# Photoemission from graphite: where the plane-wave sum may stop

## The quantity wanted

**Lecturer:** Take a single graphite layer in the plane $z=0$ as the model, with a patch of $N$ cells. The cell vectors are

$$\mathbf a_1=a\left(\tfrac12,\tfrac{\sqrt3}{2},0\right),\qquad \mathbf a_2=a\left(-\tfrac12,\tfrac{\sqrt3}{2},0\right).$$

Atoms A sit at the lattice points $\mathbf R$ and atoms B at $\mathbf R+\boldsymbol\tau$, with $\boldsymbol\tau=(0,d,0)$ and $d=a/\sqrt3$. The initial state $\psi$ adds all the $2p_z$ orbitals with equal sign. Each orbital is $\varphi(\mathbf r)=f(r)Y_{10}(\hat{\mathbf r})$ about its own nucleus. The $Y_{lm}$ are orthonormal and carry the Condon–Shortley phase.

**Student:** And the final state is a plane wave $e^{i\mathbf k\cdot\mathbf r}$ with energy $E=\hbar^2k^2/2m$. Where does the light enter?

**Lecturer:** Through a uniform vector potential $\mathbf A$. Since $\mathbf p$ is Hermitian,

$$\langle\mathbf k|\mathbf A\cdot\mathbf p|\psi\rangle=\hbar\,(\mathbf A\cdot\mathbf k)\,D(\mathbf k),\qquad D(\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf r}\,\psi(\mathbf r)\,d^3r .$$

We divide out $\mathbf A\cdot\mathbf k$ and call $W=|D|^2$ the angular factor. The task is the ratio

$$\rho=\frac{W(\mathbf k_G)}{W(\mathbf k_0)}$$

at one energy. Here $\mathbf k_0$ points along $z$, and $\mathbf k_G$ has the in-plane part $\mathbf G=\frac{2\pi}{a}\left(1,\tfrac1{\sqrt3},0\right)$. This is a reciprocal lattice vector, because $\mathbf G\cdot\mathbf a_1=2\pi$ and $\mathbf G\cdot\mathbf a_2=0$.

**Student:** I used $a=$ 2.461 Å (compiled value listed by Wikipedia, 300 K) and the given energy $E=$ 60 eV. That makes $k=$ 3.97 Å⁻¹ and $|\mathbf G|=$ 2.95 Å⁻¹. The beam $\mathbf k_G$ therefore leaves at $\theta=$ 48.0° from the normal.

## The attempt, which is wrong

**Lecturer:** Your answer is wrong. Put the attempt on the board as you wrote it, and we will find the line.

**Student:** Shifting the integration variable to each nucleus gives

$$D(\mathbf k)=\tilde\varphi(\mathbf k)\left(1+e^{-i\mathbf k\cdot\boldsymbol\tau}\right)\sum_{\mathbf R}e^{-i\mathbf k\cdot\mathbf R}.$$

The lattice sum is $N$ for both beams. The orbital's transform $\tilde\varphi$ is proportional to $\cos\theta$ at fixed $k$, so

$$\rho=\cos^2\theta\;\frac{|1+e^{-i\mathbf k_G\cdot\boldsymbol\tau}|^2}{|1+e^{-i\mathbf k_0\cdot\boldsymbol\tau}|^2}.$$

I wanted the emission as partial waves about atom A, so I expanded B's phase. With $x=kd$ and $c=\hat{\mathbf k}\cdot\hat{\boldsymbol\tau}$, I wrote

$$e^{-i\mathbf k\cdot\boldsymbol\tau}\approx S_2(x,c),\qquad S_L(x,c)=\sum_{l=0}^{L}(2l+1)(-i)^l j_l(x)P_l(c).$$

**Lecturer:** Why stop at $l=2$?

**Student:** Two reasons. Dipole light takes $p$ to $s$ and $d$. And the terms had died down. At $x=$ 5.64 I get:

| $l$ | $j_l(x)$ |
|---|---|
| 0 | −0.107 |
| 1 | −0.161 |
| 2 | 0.0211 |

The last value is the smallest of the three, so I took the sum as converged. For the beam $\mathbf k_G$, $c=$ 0.371, and the pair factor is $|1+S_2|^2=$ 0.886. For normal emission, $c=0$, and it is 0.895. With $\cos^2\theta=$ 0.448 my result is $\rho=$ 0.444.

## The symptom

**Lecturer:** Look at normal emission. By your formula, what amplitude does atom B send out, relative to atom A?

**Student:** $S_2(x,0)=$ −0.0538. So B is nearly dark.

**Lecturer:** What is $\mathbf k_0\cdot\boldsymbol\tau$?

**Student:** Zero. The wave vector is along $z$ and the bond lies in the plane. So the phase factor should be 1, and B should emit exactly as A does. But perhaps that is an unlucky direction. In the beam $\mathbf k_G$ my pair factor is close to the value that the closed exponential gives.

**Lecturer:** Check what it is made of. For any phase factor $S$,

$$|1+S|^2=1+|S|^2+2\,\mathrm{Re}\,S .$$

The closed exponential has $\mathbf k_G\cdot\boldsymbol\tau=\mathbf G\cdot\boldsymbol\tau=2\pi/3$, so the terms are $1+1-1=1$. In yours, $|S_2|^2=$ 0.0378 and $2\,\mathrm{Re}\,S_2=$ −0.151. Both terms are wrong, and their errors largely cancel in the total.

**Student:** Then I'd blame the origin. If I put it at the middle of the bond, each atom is only $d/2$ away, and $l\le2$ should do better.

**Lecturer:** Work it out. The phases become $e^{\pm i\mathbf k\cdot\boldsymbol\tau/2}$, and the odd terms cancel in their sum.

**Student:** The sum is $2\left[j_0(x/2)-5j_2(x/2)P_2(c)\right]$. That gives $\rho=$ 0.185 instead of 0.444.

**Lecturer:** There is the second symptom. Moving the origin multiplies the full amplitude $D$ by a factor of modulus 1, so $\rho$ cannot change. Yours changed, so the fault lies in something that depends on the distance from the origin.

## The faulty line

**Student:** The one candidate is the cut at $l=2$. But I still don't see what is wrong with my convergence test. The terms did get small.

**Lecturer:** Compute the next two.

**Student:** $j_3(x)=$ 0.179 and $j_4(x)=$ 0.202. Both are larger in magnitude than every value I kept!

**Lecturer:** So the faulty line is $e^{-i\mathbf k\cdot\boldsymbol\tau}\approx S_2(x,c)$. It drops the terms with $j_3(x)$ and $j_4(x)$, which are larger in magnitude than every value you kept. The small $j_2(x)$ was one low value in an oscillating sequence and says nothing about the rest.

**Student:** Is there a test that one low value can't fool?

**Lecturer:** Average $|S_L|^2$ over all directions of $\mathbf k$. The Legendre polynomials obey $\int_{-1}^{1}P_lP_{l'}\,dc=\frac{2}{2l+1}\delta_{ll'}$, so the cross terms vanish and

$$w_L=\frac12\int_{-1}^{1}|S_L(x,c)|^2\,dc=\sum_{l=0}^{L}(2l+1)\,j_l(x)^2 .$$

The full phase factor has modulus 1 in every direction. By Parseval's theorem, $w_L$ therefore rises to 1 as $L\to\infty$. What does your cut retain?

**Student:** $w_2=$ 0.0910. I threw away most of the wave. But what about the selection rule? It says $s$ and $d$, and I kept both.

**Lecturer:** The rule counts $l$ about the orbital's own nucleus. Take $\mathbf A$ along $z$. The full amplitude of one orbital about its own nucleus is then proportional to $k_z\cos\theta$, hence to

$$\cos^2\theta=\tfrac13\left[P_0(\cos\theta)+2P_2(\cos\theta)\right].$$

There are your $s$ and $d$ waves. For atom B this expression is multiplied by $e^{-i\mathbf k\cdot\boldsymbol\tau}$, which brings in the angular momenta that belong to the displacement. The selection rule places no limit on those.

## The mended derivation

**Student:** Then why may I keep a single $l$ in $\tilde\varphi$? The same plane wave is expanded there, and $kr$ runs to infinity under the integral.

**Lecturer:** Because there orthogonality removes the other terms, whatever the size of $j_l$. Let us derive it. For fixed $x$, expand $e^{ixu}$ in Legendre polynomials on $-1\le u\le1$. The coefficient of $P_l$ is

$$\frac{2l+1}{2}\int_{-1}^{1}P_l(u)\,e^{ixu}\,du .$$

Insert Rodrigues' formula $P_l=\frac{1}{2^l l!}\frac{d^l}{du^l}(u^2-1)^l$ and integrate by parts $l$ times. The boundary terms vanish, and

$$\int_{-1}^{1}P_l(u)\,e^{ixu}\,du=\frac{(ix)^l}{2^l l!}\int_{-1}^{1}(1-u^2)^l e^{ixu}\,du=2\,i^l j_l(x).$$

The last step is Poisson's integral,

$$j_l(x)=\frac{x^l}{2^{l+1}l!}\int_{-1}^{1}(1-u^2)^l\cos(xu)\,du .$$

**Student:** So $e^{ixu}=\sum_l(2l+1)\,i^l j_l(x)P_l(u)$. Now I set $x=kr$ and $u=\hat{\mathbf k}\cdot\hat{\mathbf r}$, and use the addition theorem $P_l(\hat{\mathbf k}\cdot\hat{\mathbf r})=\frac{4\pi}{2l+1}\sum_mY_{lm}^*(\hat{\mathbf k})Y_{lm}(\hat{\mathbf r})$:

$$e^{i\mathbf k\cdot\mathbf r}=4\pi\sum_{l=0}^{\infty}\sum_{m=-l}^{l}i^l j_l(kr)\,Y_{lm}^*(\hat{\mathbf k})\,Y_{lm}(\hat{\mathbf r}).$$

**Lecturer:** That is the Rayleigh expansion. Take its complex conjugate, multiply by $f(r)Y_{lm}(\hat{\mathbf r})$ and integrate over all space, with $f$ such that the radial integral converges absolutely. The integral over the directions of $\mathbf r$ is

$$\int Y_{l'm'}^*(\hat{\mathbf r})\,Y_{lm}(\hat{\mathbf r})\,d\Omega=\delta_{ll'}\delta_{mm'},$$

and one term survives:

$$\int e^{-i\mathbf k\cdot\mathbf r}f(r)Y_{lm}(\hat{\mathbf r})\,d^3r=4\pi(-i)^l\,Y_{lm}(\hat{\mathbf k})\int_0^\infty r^2f(r)\,j_l(kr)\,dr .$$

**Student:** For $2p_z$ that means $\tilde\varphi(\mathbf k)=-4\pi i\,Y_{10}(\hat{\mathbf k})F(k)$, with $F(k)=\int_0^\infty r^2f(r)\,j_1(kr)\,dr$. Since $Y_{10}=\sqrt{3/4\pi}\,\cos\theta$, my $\cos^2\theta$ was right. And $F$ drops out of $\rho$ because both beams have the same $k$.

**Lecturer:** Provided $F(k)\neq0$. Now leave B's phase factor closed. The two pair factors are

$$|1+e^{-2\pi i/3}|^2=1,\qquad |1+1|^2=4 .$$

With $\sin\theta=|\mathbf G|/k$ and $|\mathbf G|=4\pi/(\sqrt3\,a)$,

$$\boxed{\rho=\frac{\cos^2\theta}{4}=\frac14\left(1-\frac{8\pi^2\hbar^2}{3\,m\,a^2E}\right)}$$

for energies at which $k>|\mathbf G|$. In our setting $\rho=$ 0.112.

**Student:** Suppose I insist on partial waves about A. Where may I stop?

**Lecturer:** Poisson's integral answers that too. Replace the cosine by 1 to bound it:

$$|j_l(x)|\le\frac{x^l}{2^{l+1}l!}\int_{-1}^{1}(1-u^2)^l\,du=\frac{x^l}{(2l+1)!!}.$$

Since $|P_l(c)|\le1$, the dropped term of order $l$ is at most $t_l=x^l/(2l-1)!!$. Successive bounds have the ratio $t_{l+1}/t_l=x/(2l+1)$, which falls with $l$. A geometric series therefore bounds the whole tail:

$$\left|e^{-ixc}-S_L(x,c)\right|\le\frac{x^{L+1}}{(2L+1)!!}\,\frac{1}{1-x/(2L+3)}\qquad\text{if }x<2L+3 .$$

For $L=12$ and our $x$, the right side is 9.3 × 10⁻⁴. This holds for every direction of $\mathbf k$.

## The size of the error

**Student:** Let me rerun my own method with later cuts and the origin on A:

| $L$ | retained weight $w_L$ | B relative to A, normal emission | $\rho$ |
|---|---|---|---|
| 2 | 0.0910 | -0.0538 | 0.4437 |
| 4 | 0.6819 | 0.6265 | 0.1350 |
| 6 | 0.9804 | 0.9361 | 0.1214 |
| 8 | 0.9997 | 0.9936 | 0.1154 |
| 12 | 1.0000 | 1.0000 | 0.1120 |
| closed form | 1 | 1 | 0.1120 |

So the expansion itself was sound, and the cut did the damage.

The plot below shows the retained weight $w_L$ against $x=kd$ for four fixed cuts, with our $x=$ 5.64 marked by the vertical line. Each curve stays close to 1 at small $x$ and then falls, and a larger $L$ moves the fall to larger $x$. At our $x$ the curve for $L=2$ is already down to 0.0910, while the one for $L=8$ has not yet begun to fall visibly.

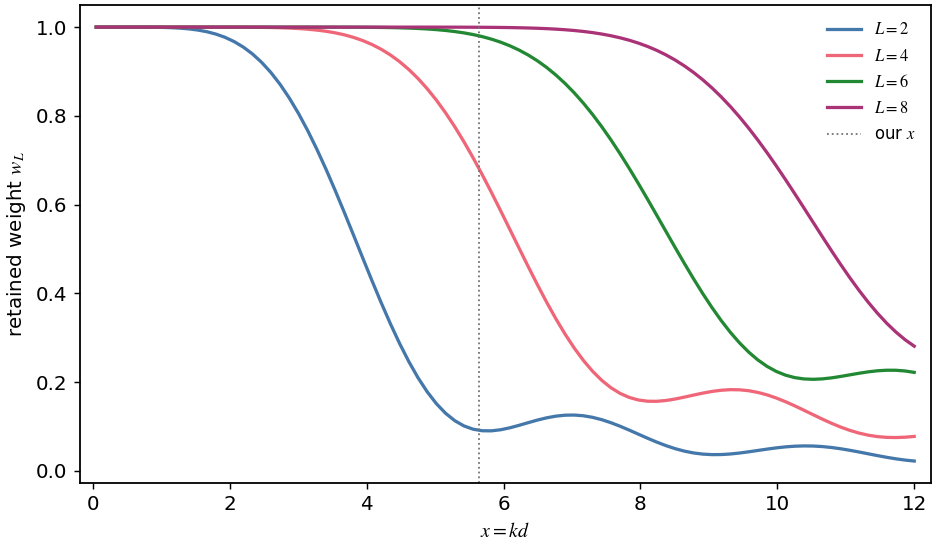

**Lecturer:** How large was the damage at $L=2$?

**Student:** I reported 0.444 where the model gives 0.112, too large by a factor of 3.96. The pair factor of the tilted beam was 0.886 instead of 1. The pair factor in normal emission was 0.895 instead of 4. Most of the error came from the direction in which the two atoms emit in phase, because there my cut had all but removed atom B.